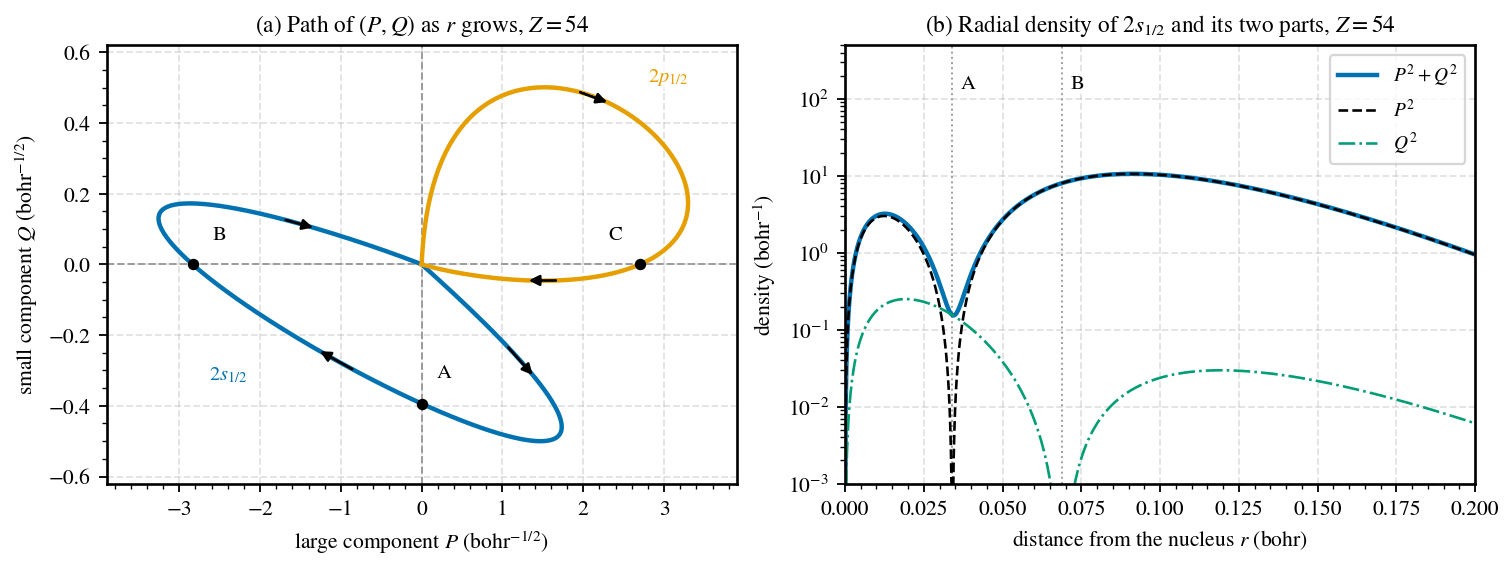

How fast does the 2s₁/₂ density grow as the electron nears the nucleus? The answer is a power of $r$, and the direction in which the blue path in panel (a) leaves the origin contains it.

The curves are exact Dirac solutions for one electron and a point nucleus of charge $Z=54$. Close to the nucleus, $Z/r$ outweighs every constant term in the radial equations. For 2s₁/₂ they reduce, with $\zeta=Z/c$ and $c\approx137$ in atomic units, to

$$rP'=P+\zeta Q,\qquad rQ'=-Q-\zeta P .$$

Let both components start as $r^\gamma$, with a fixed ratio $Q/P=-t$. Then

$$1-\gamma=\zeta t,\qquad (1+\gamma)\,t=\zeta .$$

Eliminating $\zeta$ leaves an exponent that depends on the starting slope alone:

$$\gamma=\frac{1-t^2}{1+t^2}.$$

**Reading.** Follow the blue path from the origin into the lower right quadrant. At $P=1.0$ it has reached $Q\approx-0.22$, so the chord has a steepness of 0.22. The formula needs the tangent at the origin, and the bend of the path along this stretch shows on which side of the chord that tangent lies. Allowing for it, I take $t=0.21\pm0.02$.

**Result.**

$$\gamma=\frac{1-0.044}{1+0.044}=0.916\pm0.015 .$$

A 10 % error in the slope costs less than 2 % in $\gamma$, because $t$ enters only as a square.

**Check.** The same slope also gives the charge: $\zeta=2t/(1+t^2)=0.40$, hence $Z\approx55\pm5$. The panel title agrees.

**What the exponent means.** The electron density per unit volume, averaged over angles, is proportional to $(P^2+Q^2)/r^2$. Near the origin it therefore varies as

$$r^{2\gamma-2}=r^{-0.17\pm0.03}.$$

In Schrödinger's theory the 2s density levels off at a finite value at the nucleus. Here it keeps rising, by a factor of about $10^{0.17}\approx1.5$ for each tenfold approach. In a real atom the rise ends at the nuclear surface, near $10^{-4}$ bohr, where the potential is no longer $-Z/r$.

So the small component does more than add a little density of its own. Without $Q$, the first equation would read $rP'=P$ and the exponent would be exactly 1. The tilt of the blue path away from the horizontal axis is what lowers it.